In a thermoelectric, energy barriers can hold back slow electrons and so raise the Seebeck coefficient $S$. Real barriers leak: below the top, a share $t$ of the conduction survives. The black dots come from a transport model of an n-type semiconductor at 500 K with its Fermi level held fixed. Their $t$ is withheld, and the notes recover it from their shape.

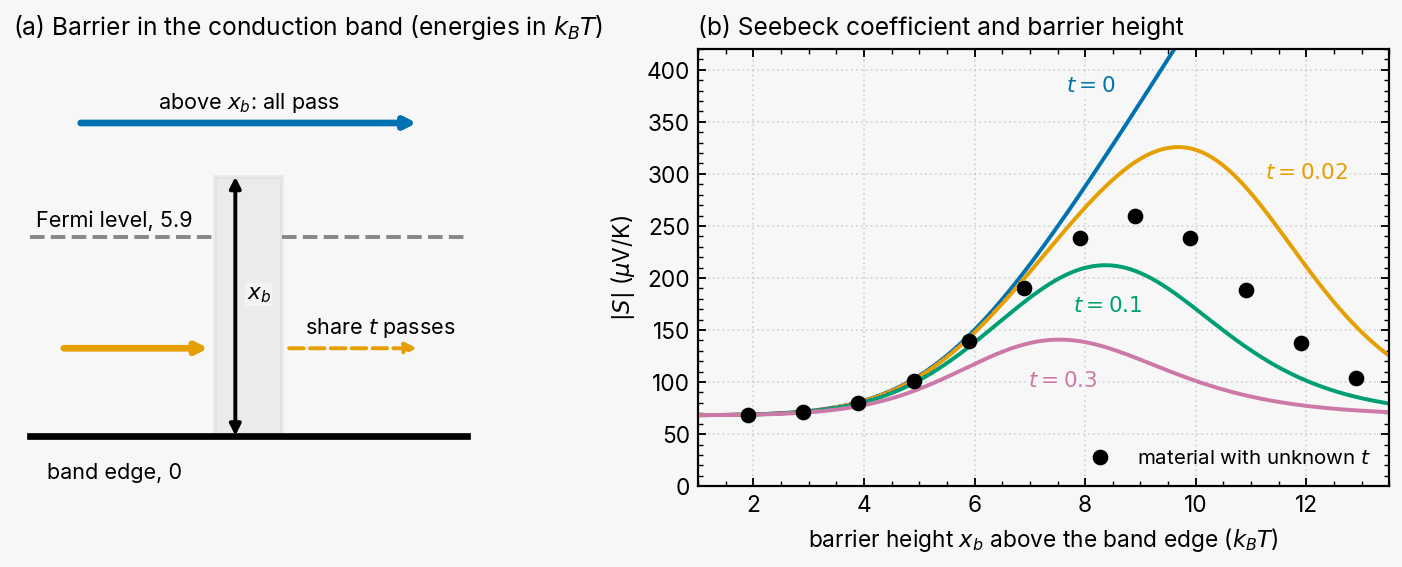

**Panel (a), dashed grey line.** $|S|$ measures the mean energy of the conducting electrons above this line, each weighted by its contribution to the conductivity. One $k_BT$ of mean energy is worth $k_B/e = 86$ µV/K.

**Panel (b), far left.** All the curves run together here. A low barrier blocks so little conduction that its leak hardly matters, so these dots say almost nothing about $t$.

**The three maxima.** Raising the barrier slightly suppresses electrons at energy $x_b$. This lifts the mean if they lie below it and lowers the mean if they lie above. The turning point therefore comes when the barrier top equals the mean:

$$|S|_{\max} = 86\ \text{µV/K}\times(x_b-5.9)$$

For the green curve, $86\times(8.4-5.9)\approx 215$ µV/K, close to its drawn height. Try the highest black dot. With the Fermi level known, a peak's position and height are one clue to $t$, not two. Here that clue places $t$ between the values of two coloured curves.

**The last black dot, lower right.** Behind a very high barrier nearly all the current is leakage. Every energy is then cut by the same factor, which cancels from the mean, so $|S|$ sinks back towards its far-left value, 68 µV/K. What remains above that floor comes from the few electrons that clear the barrier, and it scales roughly as $1/t$. At this dot's $x_b$, the green curve ($t=0.1$) stands about 17 µV/K above the floor. Find how many times higher above the floor the dot stands, and divide 0.1 by that number: $t\approx0.05$.

The calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
